A two-dimensional parabolic quantum dot (confinement energy $\hbar\omega_0=3.8$ meV, $m=0.031\,m_0$, $g=-7.93$) holds six electrons. Its one-electron levels are exact for this model. They are filled from the bottom without Coulomb repulsion, first at zero field and then at 0.72 T.

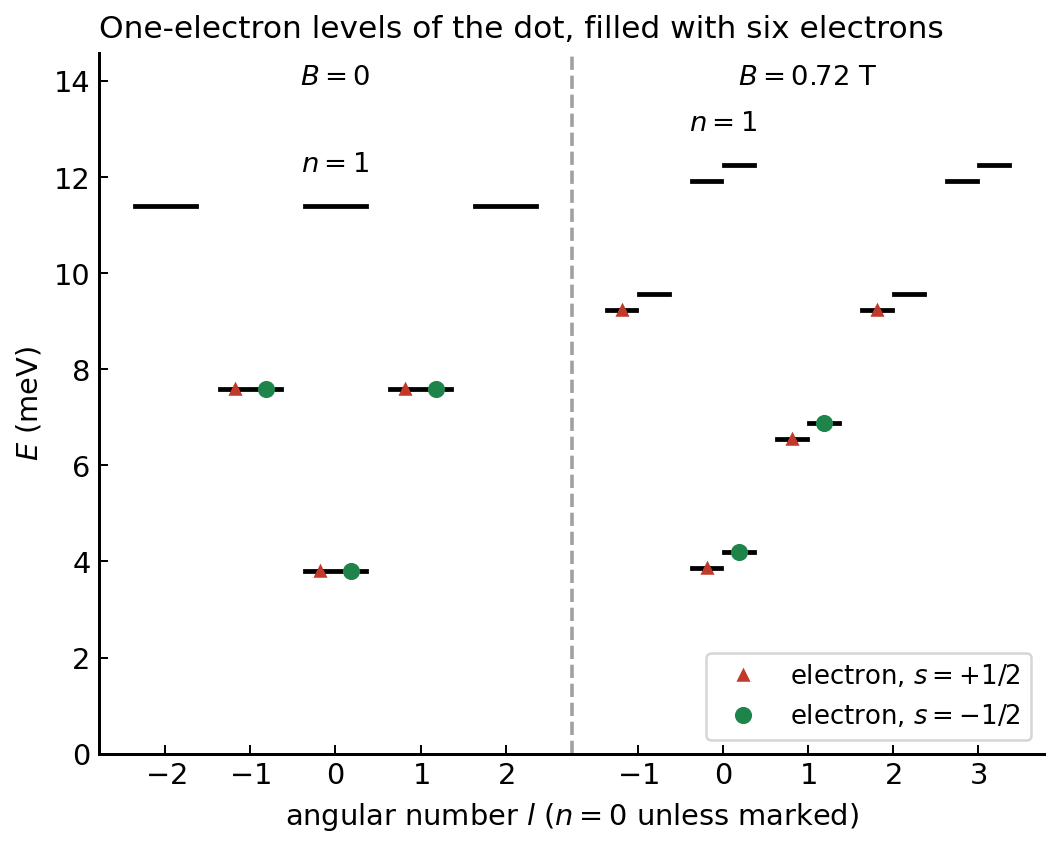

**1. Why does the large gap above the sixth electron disappear in the field?**

On the left, six electrons complete two shells, and a seventh must climb a full $\hbar\omega_0$. On the right, the highest red triangles each have an empty bar beside them, in the same orbital. The seventh electron needs only the small offset between these half-bars, the Zeeman energy $|g|\mu_BB$. The six-electron shell closure has gone.

**2. Why do $l=-1$ and $l=2$ meet at this field?**

Follow the red triangles from $l=0$ to the right: two equal steps reach the height that a single step to the left reaches. These steps are quanta of the dot's two modes, $\hbar\omega_\pm$, so here $\omega_+=2\omega_-$. The modes always obey $\omega_+\omega_-=\omega_0^2$, which gives $\omega_-=\omega_0/\sqrt2$ and $\omega_+=\sqrt2\,\omega_0$. Their difference is the cyclotron frequency, so $\hbar\omega_c=\hbar\omega_0/\sqrt2\approx2.69$ meV, which corresponds to 0.72 T.

**3. Which electron numbers are stable instead?**

With $\omega_+=2\omega_-$, the excitation energy is $(2n_++n_-)\hbar\omega_-$, where $n_\pm$ count the mode quanta. Successive totals 0, 1, 2, 3, 4 can be formed in 1, 1, 2, 2, 3 ways. With two spins per orbital, shells close at 2, 4, 8, 12 and 18 electrons. The bars at $l=3$ and at $n=1$, $l=0$ form the fourth shell. Six electrons leave the third one half full.

**4. Why are the last two spins parallel, and how long does this survive as the field changes?**

Two electrons in one orbital must have opposite spins. Two nearly degenerate orbitals lift that constraint at almost no orbital cost, so even the small Zeeman energy can align them. Deeper pairs stay intact because breaking them would cost at least one orbital step.

The alignment lasts while the orbital splitting is smaller than the Zeeman energy:

$$\left|\tfrac32\hbar\omega_c-\hbar W\right|<|g|\mu_BB,\qquad W=\sqrt{\omega_0^2+\omega_c^2/4}.$$

Near the crossing the splitting changes at $5.60-0.62=4.98$ meV/T. With a Zeeman energy of 0.33 meV, the half-width is $0.33/4.98\approx0.07$ T.

Below this window both electrons occupy $l=-1$; above it both occupy $l=2$. The total angular number therefore goes $0\to3\to6$, while the total spin goes $0\to1\to0$. Exchange, absent here, favours the parallel state and would tend to widen the window; direct repulsion could also shift it.

Time and hardware: a run of the calculation behind this needed 0.17 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
